# Field enhancement of node-junction generation by trap-assisted tunnelling

A trap in the depletion region of a storage-node junction drains the node by emitting electrons and holes in turn. An electric field speeds up both emissions, because a carrier that phonons have lifted part of the way to its band can tunnel the remaining distance. We derive the factor $1+G$ by which the field multiplies thermal emission, and carry it through to the leakage current and the mean retention time.

## 1. Premises and conventions

Here $q>0$ is the elementary charge, $k$ the Boltzmann constant, $\hbar$ the reduced Planck constant, $T$ the temperature and $F>0$ the magnitude of the field. The model consists of six premises.

1. **Trap and field.** The trap lies at position $z=0$, at a depth $\Delta\gg kT$ below the local conduction-band edge. Its potential has zero range, so there is no Coulomb well for the field to lower. The field is uniform along the tunnelling path and does not shift the level.
2. **Band.** The carrier has a parabolic dispersion with tunnelling mass $m$, continued to imaginary wave number inside the gap.
3. **Phonon step.** The lattice lifts a trapped electron to an energy between $W$ and $W+dW$ above the trap level at the rate $\nu\,e^{-W/kT}\,dW/kT$, for $W\ge 0$. The attempt frequency $\nu$ is independent of $W$ and $F$.
4. **Escape step.** An electron lifted to or above the band edge escapes with probability 1. Below the edge it tunnels at constant energy along the field axis, with the one-dimensional WKB probability taken with unit prefactor. An electron that does not escape falls back into the trap.
5. **Generation.** Holes obey the same rules, with the same $m$ and $\nu$ and with depth $E_g-\Delta$, where $E_g$ is the band gap. Emitted carriers are swept out of the depletion region, and none are captured.
6. **Cell.** One trap discharges a node of constant capacitance $C$. The stored bit is lost when the node voltage has fallen by a margin $V_m$. The field at the trap is held constant during this fall.

## 2. Thermal emission

Without tunnelling, an electron escapes when it receives $W\ge\Delta$. Premises 3 and 4 then give the emission rate of an occupied trap:

$$e_0=\nu\int_\Delta^\infty e^{-W/kT}\,\frac{dW}{kT}=\nu\,e^{-\Delta/kT}. \tag{1}$$

By premise 1 the field leaves $\Delta$ unchanged, so this contribution persists at any field. Tunnelling adds to it the electrons with $W<\Delta$.

## 3. Tunnelling through the triangular barrier

Let $z$ point along the force on the electron, so that the band edge is $E_c(z)=E_c(0)-qFz$. Consider an electron lifted to a level that is still an energy $\varepsilon=\Delta-W$ below $E_c(0)$. The value $\varepsilon=0$ is the band edge and $\varepsilon=\Delta$ is the trap level.

The barrier ahead of this electron has height $\varepsilon-qFz$. It ends where the tilted band edge comes down to the electron's energy, at the distance

$$\ell=\frac{\varepsilon}{qF}.$$

Inside the barrier, premise 2 gives the decay constant $\kappa(z)=\sqrt{2m(\varepsilon-qFz)}/\hbar$. The WKB probability is $P=e^{-S}$ with $S=2\int_0^\ell\kappa\,dz$. Substituting $u=\varepsilon-qFz$, so that $dz=-du/qF$, we find

$$S(\varepsilon)=\frac{2\sqrt{2m}}{q\hbar F}\int_0^\varepsilon\sqrt{u}\,du=\frac{4\sqrt{2m}\,\varepsilon^{3/2}}{3q\hbar F}. \tag{2}$$

The longest path starts from the trap level itself. The field must therefore be uniform over a distance $\Delta/qF$ from the trap for premise 1 to hold.

## 4. Summing over the tunnelling levels

The rate of escape through the levels between $\varepsilon$ and $\varepsilon+d\varepsilon$ is the rate of reaching them times the probability of tunnelling from them:

$$\nu\,e^{-(\Delta-\varepsilon)/kT}\,e^{-S(\varepsilon)}\,\frac{d\varepsilon}{kT}=e_0\,e^{\varepsilon/kT-S(\varepsilon)}\,\frac{d\varepsilon}{kT}.$$

Integrating over all levels between band edge and trap, and adding the thermal rate (1), gives the total electron emission rate

$$e_n=e_0\,(1+G),\qquad G=\int_0^\Delta e^{\varepsilon/kT-S(\varepsilon)}\,\frac{d\varepsilon}{kT}. \tag{3}$$

The attempt frequency has cancelled from $G$. To remove the units, define

$$x=\frac{\varepsilon}{kT},\qquad D=\frac{\Delta}{kT},\qquad f=\frac{F}{F_0},\qquad F_0=\frac{\sqrt{24\,m\,(kT)^3}}{q\hbar}. \tag{4}$$

With this definition $\sqrt{2m(kT)^3}/q\hbar=F_0/(2\sqrt3)$. Equation (2) becomes $S=2x^{3/2}/(3\sqrt3\,f)$, and

$$G=\int_0^D e^{\phi(x)}\,dx,\qquad \phi(x)=x-\frac{2\,x^{3/2}}{3\sqrt3\,f}. \tag{5}$$

The first term of $\phi$ is the gain from needing less thermal energy. The second is the cost of a higher and wider barrier.

## 5. The optimal tunnelling level

The first two derivatives of the exponent are

$$\phi'(x)=1-\frac{\sqrt{x}}{\sqrt3\,f},\qquad \phi''(x)=-\frac{1}{2\sqrt3\,f\sqrt{x}}.$$

Since $\phi''<0$ for all $x>0$, the exponent has a single maximum. Setting $\phi'=0$ locates it at

$$x_*=3f^2,\qquad \varepsilon_*=kT\,x_*=\frac{(q\hbar F)^2}{8m\,(kT)^2}. \tag{6}$$

This is the optimal tunnelling level. It moves down from the band edge towards the trap as the field rises or the temperature falls.

At this level the thermal gain is $e^{3f^2}$. The action is $S=2(3f^2)^{3/2}/(3\sqrt3\,f)=2f^2$, so the tunnelling probability is $e^{-2f^2}$. Tunnelling thus takes back two thirds of the gain in the exponent:

$$\phi(x_*)=3f^2-2f^2=f^2. \tag{7}$$

The factor 24 in the definition of $F_0$ is the one that makes the coefficient of $f^2$ equal to 1.

## 6. Integrating across the peak

We evaluate (5) by Laplace's method, expanding the exponent about its maximum. The curvature there is $\phi''(x_*)=-1/(6f^2)$, which defines a peak width

$$\sigma=|\phi''(x_*)|^{-1/2}=\sqrt6\,f.$$

The next two derivatives are $\phi'''(x_*)=1/(4x_*^2)$ and $\phi''''(x_*)=-3/(8x_*^3)$. With $x=x_*+\sigma y$, the Taylor series reads

$$\phi=f^2-\frac{y^2}{2}+\frac{y^3}{6\sqrt6\,f}-\frac{y^4}{48f^2}+\dots \tag{8}$$

For large $f$ the cubic and higher terms vanish at fixed $y$, and the peak becomes a Gaussian. If both ends of the integration range lie many widths from the peak, the limits can be moved to $\pm\infty$:

$$G\simeq\sigma\,e^{f^2}\int_{-\infty}^{\infty}e^{-y^2/2}\,dy=\sqrt6\,f\,\sqrt{2\pi}\;e^{f^2}.$$

Since $\sqrt{12\pi}=2\sqrt{3\pi}$, the result is

$$\boxed{\;G\simeq2\sqrt{3\pi}\,\frac{F}{F_0}\,\exp\!\left[\left(\frac{F}{F_0}\right)^2\right],\qquad F_0=\frac{\sqrt{24\,m\,(kT)^3}}{q\hbar}\;} \tag{9}$$

The exponential is the height of the peak. The prefactor is its effective width in units of $kT$, and it rests on the constant $\nu$ of premise 3 and the unit WKB prefactor of premise 4. The trap depth has dropped out, because it entered (5) through the upper limit alone.

The terms dropped from (8) give the leading correction. Expand their exponential and average it over the Gaussian. The term in $y^3$ averages to zero. Half its square and the quartic term remain, and with $\langle y^4\rangle=3$ and $\langle y^6\rangle=15$ they change $G$ by the relative amount

$$\frac12\,\frac{15}{216f^2}-\frac{3}{48f^2}=-\frac{1}{36f^2}.$$

## 7. Range of validity

Equation (9) requires the optimal level to lie between band edge and trap, $0<\varepsilon_*<\Delta$. By (6), this means

$$F<F_1=F_0\sqrt{\frac{\Delta}{3kT}}=\frac{kT\sqrt{8m\Delta}}{q\hbar}. \tag{10}$$

For $F>F_1$ the integrand of (5) rises over the whole range. Its largest value is then at the trap level, and the peak used in (9) lies outside the integral.

Moving the limits to infinity also requires room for the width of the peak. Measured in widths, its distances from the band edge and from the trap are

$$a_c=\frac{x_*}{\sigma}=\sqrt{\frac32}\,f,\qquad a_t=\frac{D-3f^2}{\sqrt6\,f}. \tag{11}$$

Beyond an end point $a$ widths away lies the fraction $\tfrac12\,\mathrm{erfc}(a/\sqrt2)$ of the Gaussian. At $F=F_1$, where $a_t=0$, half of it lies beyond the trap level. Equation (9) is therefore the asymptotic form of (5) for $a_c\gg1$ and $a_t\gg1$. The integral (5) itself follows from premises 1 to 4 without these two conditions.

## 8. From emission to leakage and retention

Let $p$ be the probability that the trap holds an electron. Electron emission empties the trap at the rate $e_n$, and hole emission refills it at the rate $e_p$. With no capture,

$$\frac{dp}{dt}=e_p(1-p)-e_np.$$

In the steady state $p=e_p/(e_n+e_p)$, and electron–hole pairs are generated at the rate

$$r=e_np=\frac{e_ne_p}{e_n+e_p}=\left(\frac1{e_n}+\frac1{e_p}\right)^{-1}. \tag{12}$$

The time $1/r$ is the mean length of one cycle: a wait for the electron followed by a wait for the hole.

A hole tunnels in the opposite direction through a barrier of the same triangular form, so (5) applies to it with $D=(E_g-\Delta)/kT$. If the conditions of Section 7 hold for both depths, (9) gives the same $G$ for both carriers. Multiplying $e_n$ and $e_p$ in (12) by a common factor multiplies $r$ by that factor, so $r=r_0(1+G)$, where $r_0$ is the generation rate without tunnelling.

For a midgap trap, $\Delta=E_g/2$, the two emission rates are equal and $r_0=e_0/2$. Each cycle sends one electron to the n-type node and one hole to the p-type body, which transfers one charge $q$ across the junction. The leakage current is

$$I=qr=I_0\,(1+G),\qquad I_0=\frac{q\,e_0}{2}. \tag{13}$$

By premise 6 the bit survives $CV_m/q$ cycles, a number we take to be large. Each lasts $1/r$ on average, so the mean retention time is

$$t_{\mathrm{ret}}=\frac{CV_m}{qr}=\frac{t_0}{1+G},\qquad t_0=\frac{CV_m}{I_0}. \tag{14}$$

## 9. Sensitivity to field and temperature

From (9), $\ln G=\text{const}+\ln f+f^2$. At fixed temperature $f$ is proportional to $F$, so

$$\frac{\partial\ln G}{\partial\ln F}=1+2f^2. \tag{15}$$

For the temperature dependence, put $\beta=1/kT$ and hold $F$, $\Delta$, $m$ and $\nu$ fixed. Then $f\propto\beta^{3/2}$, which gives $\partial\ln G/\partial\beta=\tfrac32kT\,(1+2f^2)=\varepsilon_*+\tfrac32kT$. The midgap current is proportional to $e^{-\beta\Delta}(1+G)$, so its activation energy is

$$E_a=-\frac{\partial\ln I}{\partial\beta}=\Delta-\frac{G}{1+G}\left(\varepsilon_*+\frac32kT\right). \tag{16}$$

The field thus lowers the Arrhenius slope of the leakage below $\Delta$, although the trap level has not moved.

## 10. Numerical illustration: a midgap trap in silicon

Take $T$ = 300 K and $F$ = 0.5 MV/cm. The compiled band gap of silicon at this temperature is 1.12 eV (Wing 2021), so $\Delta$ = 0.560 eV and $D$ = 21.7. We assume a tunnelling mass of 0.25 electron masses for both carriers, so the following results are those of the model.

| Quantity | Equation | Value |
|---|---|---|
| Field scale $F_0$ | (4) | 0.369 MV/cm |
| Reduced field $f$ | (4) | 1.36 |
| Optimal level $\varepsilon_*$ below the band edge | (6) | 0.143 eV |
| Tunnelling distance $\varepsilon_*/qF$ | (6) | 2.85 nm |
| Peak height $e^{f^2}$ | (7) | 6.28 |
| Enhancement $G$ | (9) | 52.3 |
| Limiting field $F_1$ | (10) | 0.991 MV/cm |

The field is below $F_1$, so the optimal level lies between band edge and trap. Premise 1 requires the field to be uniform over 11.2 nm on each side of the trap.

The peak lies $a_t$ = 4.86 widths from the trap and $a_c$ = 1.66 widths from the band edge. Since $a_c$ is less than 2, we check the closed form against the integral. Numerical integration of (5) gives $G$ = 50.4, and (9) exceeds this by 3.7 %.

The closed form (9) follows the integral (5) closely at intermediate fields, but rises increasingly above it near and beyond $F_1$ = 0.991 MV/cm, where the optimal level reaches the trap. The figure shows both results for $G$ against the field, at $T$ = 300 K, $\Delta$ = 0.560 eV and a tunnelling mass of 0.25 electron masses. The smaller excess at low field arises because part of the Gaussian extends past the band edge.

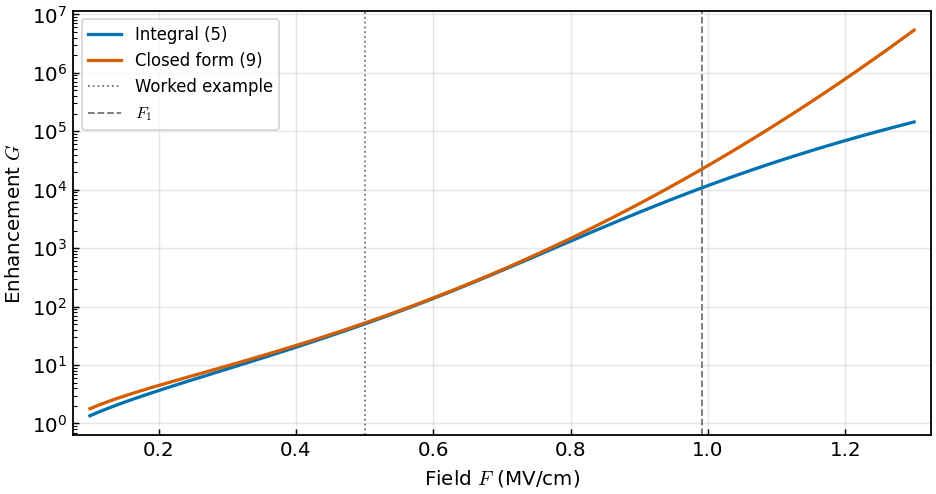

Using (9), the field multiplies the generation rate by $1+G$ = 53.3. By (15), a small relative change of the field changes $G$ by 4.68 times that relative amount. By (16), the activation energy is 0.382 eV, compared with 0.560 eV for thermal emission.

For the cell, assume $\nu$ = 10¹¹ s⁻¹, $C$ = 10 fF and $V_m$ = 0.2 V. Equation (1) gives $e_0$ = 39.1 s⁻¹. Trap-assisted tunnelling raises the leakage current (13) from 3.13 × 10⁻¹⁸ A to 1.67 × 10⁻¹⁶ A, and shortens the mean retention time (14) of the model cell from 638 s to 12.0 s.